# The narrowest wall a field can free

In a ferroelectric, a domain wall separates regions of opposite polarization. Here the crystal is modelled as a chain of planes 0.4 nm apart, each with a double-well energy and coupled to its neighbours. The coupling sets the wall's width; the wells and the bulk polarization stay fixed. A wall centred on a plane costs more energy than one centred midway between planes, by $\Delta E$ per unit cell of wall area.

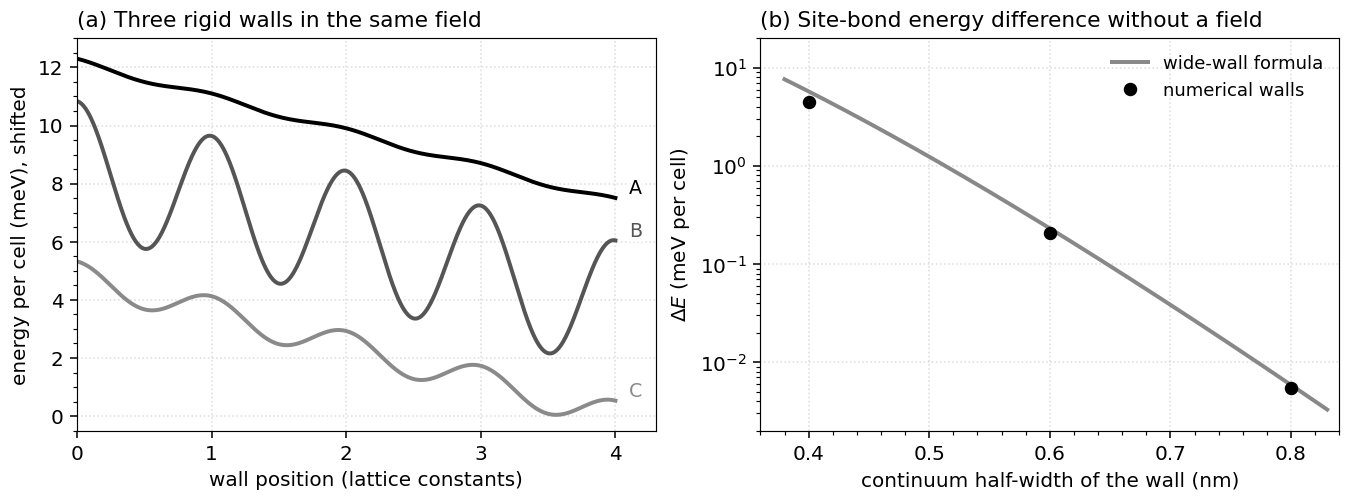

Panel (a) shows the energy of three walls moved rigidly through the same field, with a sinusoidal lattice contribution. The curves are shifted vertically for clarity. Panel (b) gives $\Delta E$ without a field, from an approximation for wide walls and from numerical solutions.

## Exercise

Call a wall *free* if its energy has no minimum in which it could come to rest. Each unit cell has a dipole moment $p = 4.8\times10^{-29}$ C m, which reverses when the wall passes.

1. How strong is the field in panel (a)?
2. What is the smallest half-width at which a wall is free in this field?
3. The field is doubled. By how much does this smallest half-width change, and is wall C now free?

## Solution

**1. The field.** Compare the heights of curve A at positions 0 and 4. The ripple is at the same phase at both ends, so the difference comes from the field alone. Divided by four, it gives a drop of $g \approx 1.2$ meV per lattice constant.

Reversing a dipole $p$ in a field $F$ changes its energy by $2pF$, so $g = 2pF$ and

$$F = \frac{1.2\times1.602\times10^{-22}\ \text{J}}{2\times4.8\times10^{-29}\ \text{C m}} \approx 2.0\times10^{6}\ \text{V/m},$$

or 20 kV/cm.

**2. The threshold width.** With the wall position $X$ in lattice constants, each curve has the form

$$E(X) = \text{const} + \frac{\Delta E}{2}\cos(2\pi X) - gX.$$

The ripple's steepest upward slope is $\pi\Delta E$. A wall is free when the field's downward slope exceeds this everywhere:

$$\Delta E < \frac{g}{\pi} \approx \frac{1.2}{3.14} \approx 0.38\ \text{meV}.$$

Find this height on the logarithmic axis of panel (b) and go across to the grey line. It is reached at about 0.57 nm. The numerical points on either side lie slightly below the line, which moves the estimate to about **0.56 nm**.

Panel (a) supports the criterion: A descends without a single minimum, while B and C still have places to rest.

**3. Twice the field.** The permitted $\Delta E$ doubles to about 0.76 meV. On the grey line, this moves the threshold to about 0.53 nm. The smallest half-width has therefore fallen by only **0.04 nm**, a tenth of the lattice spacing.

For wall C, follow the curve from position 0 to 0.5. It falls from about 5.3 to 3.7 meV, a drop of 1.6 meV. Half a lattice constant of field tilt accounts for 0.6 meV, leaving $\Delta E \approx 1.0$ meV. That is above 0.76 meV, so **C is still pinned**.

The small shift in width follows from the steep line in panel (b). A smooth wall spread over more planes averages out the lattice almost completely, and what remains falls nearly exponentially with width. This also makes the threshold width a forgiving quantity to estimate: a 20% error in $\Delta E$ moves it by only about 0.01 nm.

The threshold applies to a rigid wall in a model with rough parameters on the scale of lead titanate, not fitted to its walls. A real wall can advance below this field by first moving a small patch forward, so the threshold is not a prediction of the field needed to switch a film.